Confinement energy and critical width for size quantization

STATEMENT

A layer of width L fills 0 < z < L between impenetrable walls. A carrier in it has mass m_z along the normal z and mass m_p in the plane. Its energies are

E_n(k) = n²π²ħ²/(2 m_z L²) + ħ²k²/(2 m_p), n = 1, 2, 3, …

Each n labels a subband, and k is the in-plane wavevector. The spacing of the two lowest subband edges exceeds the thermal energy k_BT if and only if

L < L_c = πħ √(3/(2 m_z k_BT)) = (√(3π)/2) λ, with λ = √(2πħ²/(m_z k_BT)).

Here λ is the thermal de Broglie length for the mass m_z. For an isotropic mass, m_z = m_p = m.

Premises and conventions. The carriers are independent and belong to one parabolic band, uncoupled from other bands. For holes, energy is counted positive downward from the valence band edge of the well, so that a hole obeys the same equations as an electron with positive masses. E_n without an argument means the subband edge E_n(0), and ΔE = E_2 − E_1. Size quantization is called thermally resolved when ΔE > k_BT; this is a convention, whose meaning for the populations is worked out in Problem 3.

PROBLEM 1. Separation and subbands

Find the stationary states and energies of the carrier. In the plane, use periodic boundary conditions on an area A.

Solution

Result. The normalized states are

ψ = √(2/(LA)) sin(nπz/L) exp(ik·r), r = (x, y),

with the energies E_n(k) stated above.

Proof. Inside the layer the Schrödinger equation reads

−(ħ²/2m_z) ∂²ψ/∂z² − (ħ²/2m_p)(∂²ψ/∂x² + ∂²ψ/∂y²) = Eψ,

and ψ vanishes at z = 0 and z = L. Insert ψ = χ(z) exp(ik·r). The in-plane derivatives give the factor ħ²k²/(2m_p), which leaves

−(ħ²/2m_z) χ″ = εχ, ε = E − ħ²k²/(2m_p), χ(0) = χ(L) = 0.

Multiplying by χ* and integrating by parts gives ε∫|χ|²dz = (ħ²/2m_z)∫|χ′|²dz. The right side is positive, because a constant χ that vanishes at the walls is zero everywhere. Hence ε > 0, and with q = √(2m_zε)/ħ the solution is χ = a sin qz + b cos qz.

The wall at z = 0 requires b = 0. The wall at z = L requires sin qL = 0, so q = nπ/L with n = 1, 2, 3, … This gives ε = n²π²ħ²/(2m_zL²). Since ∫ sin²(nπz/L) dz over the layer equals L/2, the normalization follows.

The sine functions are complete on 0 < z < L for functions that vanish at the walls, and the plane waves are complete on A. The products therefore account for all the levels.

PROBLEM 2. Critical width

Find the widths for which ΔE > k_BT, and express the limit through λ. Show that every other spacing of neighbouring subband edges then also exceeds k_BT.

Solution

Result. The condition is L < L_c, with L_c = πħ √(3/(2 m_z k_BT)) = (√(3π)/2) λ. The ratio L_c/λ is 1.53, whatever the mass and the temperature.

Proof. From Problem 1,

E_(n+1) − E_n = (2n + 1) π²ħ²/(2m_zL²).

This grows with n, so its smallest value is the one for n = 1:

ΔE = 3π²ħ²/(2m_zL²).

If ΔE exceeds k_BT, the other spacings do so too. Solving ΔE > k_BT for the positive length L gives L < L_c. Dividing the squares,

L_c²/λ² = [3π²ħ²/(2m_zk_BT)] · [m_zk_BT/(2πħ²)] = 3π/4,

and the square root is the stated ratio.

Two forms used below follow at once:

ΔE/(k_BT) = (L_c/L)², E_n/(k_BT) = (n²/3)(L_c/L)² = πn²λ²/(4L²).

The in-plane mass m_p does not enter L_c, because both subbands have the same in-plane energy at the same k.

PROBLEM 3. What the criterion means for a dilute gas

Let the gas be nondegenerate, so that the mean occupation of a state is proportional to exp(−E/k_BT). Find the population ratio of the two lowest subbands, and the fraction of carriers in the lowest subband at L = L_c. Show how the discrete ladder gives way to the classical result in a wide well.

Solution

Result. The areal densities p_1 and p_2 of the two subbands obey

p_2/p_1 = exp[−(L_c/L)²].

At L = L_c this is 1/e, and the lowest subband holds the fraction 0.692 of the carriers. For L/λ → ∞ the sum Z = Σ exp(−E_n/k_BT) approaches L/λ in relative terms.

Proof. Summing exp[−E_n(k)/k_BT] over k gives exp(−E_n/k_BT) times an in-plane factor that is the same for every n. Hence p_2/p_1 = exp(−ΔE/k_BT), and Problem 2 supplies the exponent. At L = L_c one has E_n/(k_BT) = n²/3, so the fraction in the lowest subband is

1/Σ exp[−(n² − 1)/3], summed over n = 1, 2, 3, …

For the wide well, write f(x) = exp[−πλ²x²/(4L²)], so that Z = Σ f(n). The function f decreases for x > 0. Comparing each term with the integrals over the neighbouring unit intervals gives

∫₁^∞ f dx < Z < ∫₀^∞ f dx = L/λ.

The piece from 0 to 1 is smaller than 1, because f ≤ 1. Therefore

L/λ − 1 < Z < L/λ,

and Zλ/L → 1 as L/λ → ∞. The limit L/λ is the classical phase-space value, (L/h)∫exp[−p_z²/(2m_zk_BT)]dp_z, taken over all momenta p_z.

The population ratio is a smooth function of L. The critical width therefore marks a crossover and no sharp transition.

The fraction of carriers in the lowest subband falls smoothly through L = L_c, with no step there. The curves give the fractions in the three lowest subbands of the nondegenerate gas against L/L_c, and in this form they hold for any mass and temperature. At L = L_c the second subband already holds 0.255 of the carriers, and in wider wells the three fractions draw together.

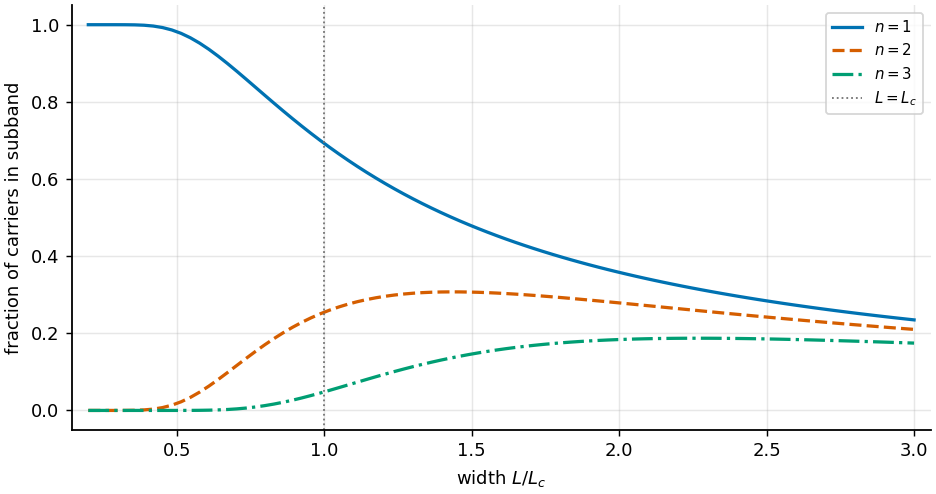

PROBLEM 4. What a finite density adds

Let the carriers obey Fermi statistics with two spin states per orbital state and total areal density p. Find the density p_c at which the second subband begins to fill as T → 0. For p < p_c, bound p_2 at finite temperature.

Solution

Result. With D = m_p/(πħ²), the density of states per area and energy of one subband,

p_c = DΔE = 3πm_p/(2m_zL²),

p_2 < Dk_BT exp[−(p_c − p)/(Dk_BT)].

At given p, the second subband is empty as T → 0 when L ≤ L_p = √(3πm_p/(2m_zp)).

Proof. The states of one subband with wavevector below k number 2 · πk²/(4π²) = k²/(2π) per area. With k² = 2m_p(E − E_n)/ħ², the derivative with respect to E is D. Let μ be the chemical potential of the carriers, counted on the same energy scale as E. Integrating the Fermi function from E_n upward gives

p_n = Dk_BT ln{1 + exp[(μ − E_n)/k_BT]}.

As T → 0 this becomes D(μ − E_n) for μ > E_n, and zero for μ < E_n. The second subband begins to fill at μ = E_2, where p_1 = DΔE. This is p_c. Setting p ≤ p_c and solving for L gives L ≤ L_p.

For the bound, the expression for p_1 gives

exp[(μ − E_1)/k_BT] < exp[p_1/(Dk_BT)] < exp[p/(Dk_BT)].

Since ln(1 + s) < s for s > 0,

p_2 < Dk_BT exp[(μ − E_1)/k_BT] exp(−ΔE/k_BT) < Dk_BT exp[(p − DΔE)/(Dk_BT)],

which is the stated bound.

When p is small against Dk_BT, the logarithms reduce to exponentials and the populations of Problem 3 return.

PROBLEM 5. Heavy holes in a Ge/SiGe well at 4 K

A Ge layer of width L = 16 nm lies between SiGe barriers and holds p = 10¹¹ cm⁻² heavy holes at 4 K. Model the barriers as impenetrable walls. The model's masses are assumed to be m_z = 0.2 m_e and m_p = 0.06 m_e, where m_e is the free-electron mass. Decide whether size quantization is thermally resolved, and whether the second subband is occupied. Repeat the thermal test for a layer of width 200 nm.

Solution

Result. In this model the critical width is L_c = 128 nm. The 16 nm well is thermally resolved and its second subband is practically empty, with p_2/p below 1.6 × 10⁻²⁴. The 200 nm well is not thermally resolved.

Proof. The thermal energy is k_BT = 0.345 meV. Problems 1 and 2 give for the narrower well:

lowest subband edge: E_1 = 7.34 meV
spacing: ΔE = 22.0 meV
ratio: ΔE/(k_BT) = 63.9
thermal length: λ = 83.3 nm
critical width: L_c = 128 nm

Thus L < L_c. At fixed width and masses, ΔE would equal k_BT at T = ΔE/k_B = 256 K.

For the occupation, Dk_BT = 8.64 × 10⁹ cm⁻² is smaller than p. The gas is therefore not dilute, and Problem 4 applies in place of Problem 3. The second subband begins to fill at p_c = 5.52 × 10¹¹ cm⁻², which exceeds p. The bound then gives p_2 < 1.6 × 10⁻¹³ cm⁻², and division by p gives the stated fraction.

At this density L_p = 37.6 nm, which is smaller than L_c. Keeping the second subband empty as T → 0 thus sets a stricter limit on the width than thermal resolution at 4 K does.

For the wider layer ΔE = 0.141 meV, which is below k_BT, so the thermal test fails. A dilute gas in it would have p_2/p_1 = 0.664 by Problem 3.

The choice of mass decides this last case. Putting m_p in place of m_z in L_c would give 234 nm, and the 200 nm layer would wrongly pass. The mass along the confinement direction is the one that sets the critical width.